# Appendix: Inventory sum rule for the preferential-sputtering transient

When a homogeneous binary target AB is sputtered, the emitted atoms can differ in composition from the bulk until an altered layer has formed. Conservation of atoms ties the excess of A emitted during this transient to the amount of A missing from the layer.

## 1. Conventions and premises

The fluence $F$ is the number of incident ions per unit area. The partial yields $Y_A(F)$ and $Y_B(F)$ are the net numbers of A and B atoms that leave the target per incident ion at fluence $F$. An atom that returns to the target is not counted as emitted, and an emitted cluster is counted by its atoms. The total yield is $Y=Y_A+Y_B$.

The surface is planar, and all quantities are averages over the irradiated area. The depth $x\ge 0$ is measured inward from the instantaneous surface. The number densities of target atoms are $n_A(x,F)$ and $n_B(x,F)$, with $n=n_A+n_B$, and the atomic fraction of A is $c=n_A/n$. Its bulk value is $c_b$, with $0<c_b<1$.

The premises are:

1. **Conservation.** No A or B atoms are supplied from outside, and none are converted into other species.
2. **Undisturbed depth.** For each fluence $F$ considered, the target contains a plane $\Pi$, fixed in the bulk material, that no net number of A or of B atoms crosses between fluence 0 and $F$. Below $\Pi$ the composition is $c_b$.
3. **Uniform start.** At $F=0$ the composition is $c_b$ at every depth.
4. **Equal density.** The target holds no implanted atoms, and $n=N$ at every depth and fluence.

Premises 3 and 4 enter after the general balance has been obtained, so that their roles are visible.

## 2. Balance of the two inventories

Consider the column of unit cross-section between the surface and $\Pi$. Let $\ell(F)$ be its length. It contains

$$
M_A(F)=\int_0^{\ell(F)} n_A\,dx,\qquad M(F)=\int_0^{\ell(F)} n\,dx
$$

atoms of A and atoms in total. By premises 1 and 2, atoms leave this column through the surface alone. Hence

$$
\int_0^F Y_A\,dF'=M_A(0)-M_A(F), \tag{1}
$$

$$
\int_0^F Y\,dF'=M(0)-M(F). \tag{2}
$$

Multiply (2) by the constant $c_b$ and subtract it from (1):

$$
\int_0^F (Y_A-c_bY)\,dF'
=\bigl[M_A(0)-c_bM(0)\bigr]-\bigl[M_A(F)-c_bM(F)\bigr]. \tag{3}
$$

Since $n_A=cn$, each bracket is the negative of a deficit of A:

$$
M_A(F)-c_bM(F)=-Q(F),\qquad
Q(F)=\int_0^{\infty} n\,(c_b-c)\,dx. \tag{4}
$$

The upper limit $\ell(F)$ has been replaced by infinity because the integrand vanishes below $\Pi$; for a target of finite thickness, the integral ends at its back face. Equations (3) and (4) give

$$
\int_0^F (Y_A-c_bY)\,dF'=Q(F)-Q(0). \tag{5}
$$

Thus the excess emission equals the change in the deficit. A layer that was already poor in A before sputtering contributes through $Q(0)$.

## 3. The sum rule

Premise 3 gives $Q(0)=0$. Premise 4 allows $N$ to be taken out of the integral in (4). With the deficit length

$$
D(F)=\int_0^\infty\bigl[c_b-c(x,F)\bigr]dx, \tag{6}
$$

equation (5) becomes

$$
\boxed{\;\int_0^F\bigl[Y_A(F')-c_bY(F')\bigr]dF'
=N\int_0^\infty\bigl[c_b-c(x,F)\bigr]dx=N\,D(F)\;} \tag{7}
$$

The profile on the right is the one present at the upper limit of the fluence integral. Both sides are numbers of atoms per unit area. A layer with a net deficit of A has $D>0$ and corresponds to a positive excess emission of A.

If $D(F)$ tends to a finite limit $D_\infty$ as $F\to\infty$, the fluence integral converges to $ND_\infty$. This limit requires a target thick enough for premise 2 to hold at every fluence.

Two consequences follow.

**Stationary emission.** Where $D$ is differentiable, differentiation of (7) gives

$$
Y_A-c_bY=N\frac{dD}{dF}. \tag{8}
$$

Over any range of fluence in which the deficit length is constant, $Y_A/Y=c_b$ for $Y>0$: the emitted atoms have the bulk composition, although the layer may not.

**The other component.** Because $Y_B-(1-c_b)Y=-(Y_A-c_bY)$, the integrated emission of B falls short of its bulk share by the same number $ND(F)$.

## 4. Why the mixing mechanism drops out

The same result follows from local transport. Suppose that $c$ is differentiable for $x>0$. Let $J(x,F)$ be the net number of A atoms, per unit area and per unit fluence, that relocation within the target carries through the plane at depth $x$ toward greater depth. This flux is measured relative to the undisturbed bulk. It may come from short or long jumps, and no relation between $J$ and the gradient of $c$ is assumed.

Let $J_B$ be the corresponding flux of B. Constant total density requires $\partial(J+J_B)/\partial x=0$. Both fluxes vanish at the undisturbed depth, so $J_B=-J$ everywhere. Relocation therefore carries no net number of atoms through any plane, and the surface recedes by $Y/N$ per unit fluence.

In coordinates attached to the surface, the material moves toward $x=0$ and carries the A flux $-Yc$. The total A flux toward greater depth is $J-Yc$, and conservation of A reads

$$
N\frac{\partial c}{\partial F}=Y\frac{\partial c}{\partial x}-\frac{\partial J}{\partial x}. \tag{9}
$$

The outward flux at the surface is the emission:

$$
Y_A=Y\,c(0,F)-J(0,F). \tag{10}
$$

Integrate (9) over depth, using $c\to c_b$ and $J\to0$ at the undisturbed depth:

$$
-N\frac{dD}{dF}=Y\bigl[c_b-c(0,F)\bigr]+J(0,F). \tag{11}
$$

By (10), the right-hand side equals $c_bY-Y_A$, which reproduces (8). The interior values of $J$ have cancelled, and its surface value has been absorbed into $Y_A$. The mechanism can change the profile, the yields and the duration of the transient, but under the stated premises it cannot change the relation (7) between them.

## 5. A solvable case: the mixed layer

Let a surface layer of fixed thickness $w$ be perfectly mixed, with uniform composition $c(F)$ and $c(0)=c_b$. Below it lies unchanged bulk. Let the partial yields be

$$
Y_A=y_Ac,\qquad Y_B=y_B(1-c), \tag{12}
$$

with constant positive component yields $y_A$ and $y_B$. During an increment $dF$ the layer loses $Y_A\,dF$ atoms of A per unit area. As the surface recedes, the layer takes in bulk material of thickness $Y\,dF/N$, which contains $c_bY\,dF$ atoms of A. Therefore

$$
Nw\frac{dc}{dF}=c_bY-Y_A. \tag{13}
$$

Insert (12) and collect the terms in $c$:

$$
Nw\frac{dc}{dF}=c_by_B-Kc=-K(c-c_\infty), \tag{14}
$$

$$
K=(1-c_b)y_A+c_by_B,\qquad c_\infty=\frac{c_by_B}{K}. \tag{15}
$$

Since $K>0$, the solution approaches $c_\infty$:

$$
c(F)=c_\infty+(c_b-c_\infty)e^{-F/F_c},\qquad F_c=\frac{Nw}{K}. \tag{16}
$$

Direct integration of the excess emission now gives

$$
\int_0^F K(c-c_\infty)\,dF'
=Nw(c_b-c_\infty)\bigl(1-e^{-F/F_c}\bigr)
=Nw\bigl[c_b-c(F)\bigr]. \tag{17}
$$

This is (7), because the deficit length of the layer is $D(F)=w[c_b-c(F)]$. The component yields set the fluence scale $F_c$ and the final composition. Once $w$, $N$, $c_b$ and $c_\infty$ are specified, the completed transient has the excess $Nw(c_b-c_\infty)$.

## 6. Mean composition of the emitted atoms

With equal density, the recession depth $s(F)$ satisfies $Ns=\int_0^F Y\,dF'$. Division of (7) by this number gives the mean fraction of A among all atoms emitted up to fluence $F$:

$$
\bar c(F)=\frac{\int_0^F Y_A\,dF'}{\int_0^F Y\,dF'}
=c_b+\frac{D(F)}{s(F)}. \tag{18}
$$

If $D$ stays bounded while $s$ grows without limit, $\bar c$ tends to $c_b$.

For the mixed layer, $Y=y_B+(y_A-y_B)c$. Write $Y_\infty=y_B+(y_A-y_B)c_\infty$. Integration with (16) yields

$$
Ns(F)=Y_\infty F+(y_A-y_B)(c_b-c_\infty)F_c\bigl(1-e^{-F/F_c}\bigr). \tag{19}
$$

## 7. Numerical illustration: an Al-Cu target

Take A = Al and B = Cu in a model Al-Cu target that is initially uniform, with Al fraction $c_b$ = 0.60. Sputtering forms a mixed, Al-poor layer of thickness $w$ = 3 nm, whose final Al fraction is $c_\infty$ = 0.45. The common atomic density is assumed to be $N$ = 7 × 10²² $\mathrm{cm^{-3}}$. The results below belong to this model.

The final deficit length is $D_\infty=w(c_b-c_\infty)$ = 0.450 nm. By the sum rule, the integrated excess emission of Al is

$$
\int_0^\infty(Y_{\mathrm{Al}}-c_bY)\,dF=N\,w\,(c_b-c_\infty),
$$

which equals **3.15 × 10¹⁵ Al atoms per $\mathrm{cm^2}$**. As many Al atoms are contained in a bulk slice of thickness $D_\infty/c_b$ = 0.750 nm. The emission of Cu falls short of its bulk share by the same number of atoms.

The duration of the transient requires a yield. Let the component yield of Cu be assumed as $y_{\mathrm{Cu}}$ = 1.5 atoms per ion. Solving (15) for the yield of Al gives

$$
y_{\mathrm{Al}}=y_{\mathrm{Cu}}\,\frac{c_b(1-c_\infty)}{c_\infty(1-c_b)},
$$

or 2.75 atoms per ion. Then $K$ = 2 atoms per ion, and the fluence scale is $F_c$ = 1.05 × 10¹⁶ ions per $\mathrm{cm^2}$.

At a fluence of 10¹⁷ ions per $\mathrm{cm^2}$, the fraction of the transient still to come is $e^{-F/F_c}$ = 7.3 × 10⁻⁵. Equation (19) gives a recession depth of 29.7 nm, and (18) gives a mean Al fraction of 0.6151 among the emitted atoms. The difference from the bulk fraction, 0.0151, is the deficit length divided by the recession depth.

The Al fraction in the mixed layer, in the emission at fluence $F$ and in all atoms emitted up to $F$ is plotted against fluence, with $c_b$ = 0.60, $c_\infty$ = 0.45, $w$ = 3 nm, $N$ = 7 × 10²² $\mathrm{cm^{-3}}$ and $y_{\mathrm{Cu}}$ = 1.5 atoms per ion held fixed. As the layer settles at its Al-poor composition, the emission at $F$ returns to the bulk fraction. The mean $\bar c$ approaches the same value more slowly, because it retains the excess emitted during the transient.

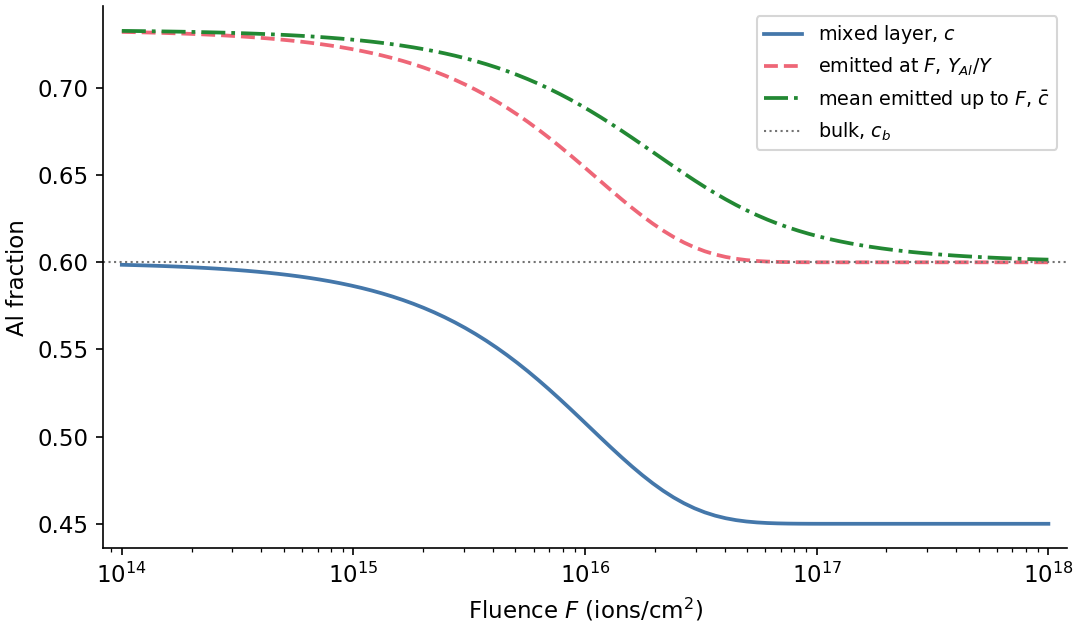

